Size dependence of the random telegraph amplitude in a filament

QUESTION

A model Cu filament, a uniform cylinder of diameter d and cross-section A = πd²/4, joins two electrodes across an Al₂O₃ layer of thickness L. A trap in the oxide beside the filament switches at random between a neutral state and a state of charge −ze, where e is the elementary charge and z > 0. The resistance switches with it between R (trap neutral) and R + ΔR (trap charged). The telegraph amplitude is defined as S = ΔR/R. At a fixed read voltage V the current switches between I and I − ΔI.

Work with the following premises.

P1. The filament obeys Ohm's law with a uniform resistivity ρ and has a uniform density n of conduction electrons. Neither depends on its dimensions or on the current. The oxide does not conduct, and the electrodes and contacts have no resistance.

P2. Each cross-section is treated as an equipotential, so that the slices of the filament add in series.

P3. The screening length is much shorter than the diameter, so the field of the charged trap is confined to a thin skin of the filament next to the trap. Its effect is represented by a region of cross-section a < A and length l ≤ L that is emptied of conduction electrons and carries no current. The rest of the filament is unchanged, and l does not depend on d or L.

P4. The positive background uncovered in this region balances the whole charge of the trap.

In the reference state L = 5 nm and V = 0.1 V. The assumed parameters of the model are d = 2 nm, ρ = 10⁻⁶ Ω m, n = 8 × 10²⁸ m⁻³, l = 0.5 nm and z = 1. All numerical results are those of this model.

Derive S and ΔI and evaluate them in the reference state. Then make each of the following changes separately, starting each time from the reference state. Predict the sign and size of the effect by reasoning, and then calculate it.

(a) The diameter is halved.
(b) The oxide thickness is doubled at the same diameter.
(c) The resistivity is doubled at the same electron density.
(d) The oxide thickness is doubled, and the filament is made wide enough to keep its resistance.
(e) The charge of the trap is doubled at the same depleted length.
(f) The depleted length is doubled at the same trap charge.
(g) A fixed resistor equal to R is put in series, and V is applied across the pair.
(h) The filament is narrowed until the law linear in R underestimates S by 5 %. Find the diameter and the resistance at that point.

SOLUTION

1. The amplitude

With the trap neutral, R = ρL/A. With the trap charged, a length L − l keeps the area A and a length l conducts through the area A − a. By P2 the two parts add:

R + ΔR = ρ(L − l)/A + ρl/(A − a).

Subtracting R leaves

ΔR = ρl [1/(A − a) − 1/A] = ρla/[A(A − a)].   (1)

The step is positive, so charging the trap raises the resistance. Let x = a/A be the blocked fraction of the cross-section. Dividing (1) by R gives

S = (l/L) a/(A − a) = (l/L) x/(1 − x).   (2)

To express S through the resistance, substitute A = ρL/R, so that x = aR/(ρL). Then

S = S_lin/(1 − x),   with   S_lin = (l/L) x = a l R/(ρL²).   (3)

For a ≪ A the amplitude tends to S_lin, which is linear in R at fixed a, l, ρ and L. Equation (3) also gives the relative shortfall of this linear law: (S − S_lin)/S = x.

2. The depleted volume and a rule for predictions

The depleted region has the volume al and carries the positive charge e n a l. By P4 this equals ze, so

a = z/(nl).   (4)

The area a is thus independent of the size of the filament. Let N = nAL be the number of conduction electrons in the filament. Putting (4) into (3) gives S_lin = z/(nAL) = z/N, and therefore

S = (z/N)/(1 − x),   with   x = z/(nlA).   (5)

To leading order the amplitude is the fraction of the filament's conduction electrons that the trap expels. The factor 1/(1 − x) arises because the current in the depleted section passes through A − a in place of A.

From here on a prime marks a value after a change, and unprimed symbols in ratios are reference values. Equation (5) gives

S′/S = (z′/z)(N/N′)(1 − x)/(1 − x′).   (6)

For small x and x′ the estimate is the product of the first two factors. The true ratio lies above this estimate if the change increases x, below it if the change decreases x, and on it if x stays the same.

3. The current step

At fixed voltage, ΔI = V/R − V/(R + ΔR) = I S/(1 + S). Equation (5), together with z/N = (l/L)x, gives S/(1 + S) = (z/N)/[1 − (1 − l/L)x]. In the product of I = VA/(ρL) and z/N = z/(nAL) the area cancels, so

ΔI = [zV/(ρnL²)]/[1 − (1 − l/L)x].   (7)

To leading order in x the current step does not depend on the cross-section.

4. The reference state

The cross-section is A = 3.14 nm², the resistance is R = 1.59 kΩ, and the filament holds N = 1260 conduction electrons. Equation (4) gives a = 0.0250 nm², so x = 0.00796, which is small compared with 1.

The linear law gives S_lin = 0.0796 %, and (2) gives S = 0.0802 %. The resistance step is ΔR = 1.28 Ω. The read current is I = 0.0628 mA, and by (7) it drops by ΔI = 50.4 nA when the trap charges.

5. The changes

(a) Diameter halved

Reasoning. The area and N fall to a quarter, while the trap expels the same number of electrons. The amplitude should therefore rise by a factor of 4, in step with R, as the linear law states. Since x increases, the factor should be a little above 4. The step ΔR = SR should rise by a little more than 16. The current falls to a quarter while its relative step rises about fourfold, so ΔI should hardly change.

Calculation. With x′ = 4x, equation (6) becomes

S′/S = 4(1 − x)/(1 − 4x) = 4.099.

Hence R′ = 6.37 kΩ, S′ = 0.329 % and ΔR′ = 20.9 Ω, which is 16.4 times the reference step. Equation (7) gives ΔI′ = 51.5 nA, a rise of 2.2 %.

(b) Oxide thickness doubled at the same diameter

Reasoning. The added length is a series resistance on which the trap does not act. The step ΔR should stay the same while R doubles, so S should halve. In (3) the doubling of R in the numerator is outweighed by the fourfold growth of L² in the denominator. Both the current and its relative step are about halved, so ΔI should fall to about a quarter.

Calculation. Here N′ = 2N and x′ = x, so (6) gives

S′/S = 1/2

with no correction. Hence R′ = 3.18 kΩ and S′ = 0.0401 %. Equation (1) does not contain L, and ΔR′ remains 1.28 Ω. The current step is ΔI′ = 12.6 nA. In this change the resistance rises and the amplitude falls.

(c) Resistivity doubled at the same electron density

Reasoning. The resistance of every slice doubles, whether the slice is partly depleted or not. The depleted area is set by z, n and l and stays the same. Both resistance levels should therefore double, and their ratio should not change. In (3), R and ρ double together and cancel.

Calculation. None of z, N and x changes, so (6) gives

S′/S = 1.

Hence R′ = 3.18 kΩ, S′ = 0.0802 % and ΔR′ = 2.55 Ω. By (7) the current step halves, to ΔI′ = 25.2 nA. The filaments of (b) and (c) have the same resistance, yet their amplitudes differ by a factor of 2.

(d) Oxide thickness doubled at the same resistance

Reasoning. To keep R = ρL/A fixed, the area must double with the length. The filament then holds four times as many electrons, so S should fall to a quarter. This is the factor 1/L² of (3) at fixed R. Since x decreases, the ratio should lie a little below 1/4.

Calculation. The new diameter is √2 d = 2.83 nm. With N′ = 4N and x′ = x/2,

S′/S = (1/4)(1 − x)/(1 − x/2) = 0.2490.

Hence S′ = 0.0200 %, ΔR′ = 0.318 Ω and ΔI′ = 12.5 nA. The read current with the trap neutral is the same as in the reference state, and the telegraph step on it is about a quarter as large.

(e) Trap charge doubled

Reasoning. The resistance with the trap neutral is unaffected. The charged trap expels twice as many electrons, so a doubles at fixed l and S should double. Since x increases, the factor should be a little above 2.

Calculation. With z′ = 2z and x′ = 2x,

S′/S = 2(1 − x)/(1 − 2x) = 2.016.

Hence S′ = 0.162 %, ΔR′ = 2.57 Ω and ΔI′ = 101 nA. Because z and n enter (5) through the ratio z/n, halving the electron density at the original trap charge gives the same amplitude S′.

(f) Depleted length doubled at the same trap charge

Reasoning. At fixed a, equation (2) is proportional to l. At fixed charge, however, (4) fixes the product al, so a halves when l doubles. The leading term z/N is unchanged. The constriction is longer but milder, so x decreases and S should fall slightly. Since 1/(1 − x) ≈ 1 + x, halving x should lower S by a fraction of about x/2 = 0.398 %.

Calculation. With x′ = x/2 and with z and N unchanged,

S′/S = (1 − x)/(1 − x/2) = 0.9960.

The fall is 0.399 %, and S′ = 0.0799 %. For a ≪ A the amplitude is thus set by the depleted volume, and the shape of that volume enters as a relative correction of order x.

(g) Series resistor equal to R

Reasoning. By P1 the filament keeps its values of R, ΔR and S. The same ΔR is now part of a circuit with twice the resistance, so the relative current step should about halve. The current itself also halves, so ΔI should fall to about a quarter.

Calculation. With a series resistance R_s the two currents are I′ = V/(R + R_s) and I′ − ΔI′ = V/(R + R_s + ΔR). Therefore

ΔI′/I′ = ΔR/(R + R_s + ΔR) = S/(1 + R_s/R + S).   (8)

For R_s = R this is S/(2 + S) = 0.0401 %, against S/(1 + S) = 0.0802 % without the resistor. The ratio of the two is (1 + S)/(2 + S) = 0.5002. The current is I′ = 0.0314 mA and its step is ΔI′ = 12.6 nA.

(h) Narrowing until the linear law falls short by 5 %

Reasoning. The relative shortfall of the linear law equals x, and x is proportional to 1/d². To reach the stated shortfall, x must grow by a factor of 6.28. This factor lies between 4 and 9, so the diameter must shrink to between a half and a third of its reference value. The resistance grows by the same factor as x.

Calculation. Set x′ = 0.050. From x′ = 4a/(πd′²) and x′ = aR′/(ρL),

d′ = √[4a/(πx′)] = 0.798 nm,   R′ = x′ρL/a = 10 kΩ.

There (2) gives S′ = 0.526 %, against 0.500 % from the linear law.

When the area is the variable, both S_lin and x in (3) are proportional to R. Logarithmic differentiation then gives

d(ln S)/d(ln R) = 1 + x/(1 − x) = 1/(1 − x).   (9)

The slope of ln S against ln R is 1.008 in the reference state and 1.053 at the narrowed diameter. The amplitude therefore grows faster than linearly with R, and the slope tends to 1 as a/A tends to zero.

6. Collected results

Change | R′/R | Estimate of S′/S | Calculated S′/S | ΔI′/ΔI
(a) d halved | 4 | 4 | 4.099 | 1.022
(b) L doubled at fixed d | 2 | 1/2 | 0.5000 | 0.2501
(c) ρ doubled | 2 | 1 | 1.000 | 0.5000
(d) L doubled at fixed R | 1 | 1/4 | 0.2490 | 0.2492
(e) z doubled | 1 | 2 | 2.016 | 2.015
(f) l doubled at fixed z | 1 | 1 | 0.9960 | 0.9960
(g) series resistor | 1 | 1 | 1 | 0.2501

Under P1 to P4 and for a ≪ A, the response of the amplitude to a rise in resistance depends on how the rise is made. Narrowing the filament gives S ∝ R and ΔR ∝ R². Lengthening it gives S ∝ 1/R at constant ΔR. Raising its resistivity gives constant S and ΔR ∝ R. The law S ≈ a l R/(ρL²) is thus a straight line through the origin for filaments that share ρ, L, a and l and differ in cross-section.

The amplitude S is plotted against R on logarithmic axes, with the resistance raised from its reference value of 1.59 kΩ by changing only d, only ρ or only L, while the other two and n, l and z keep their reference values. From this common starting point S rises when the filament is narrowed, stays constant when its resistivity is raised, and falls as 1/R when it is lengthened. The curve for narrowing bends gradually above the linear law S_lin, which falls short of it by 5 % at R = 10 kΩ, as found in (h).

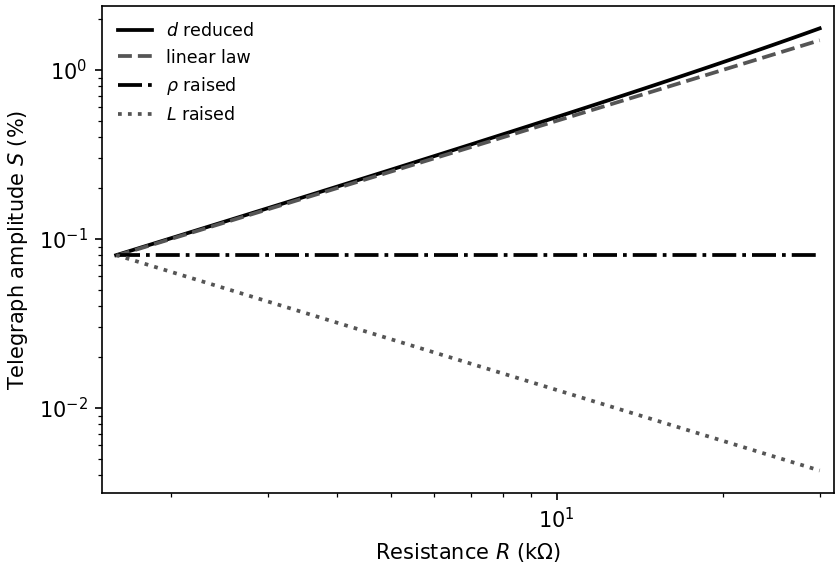

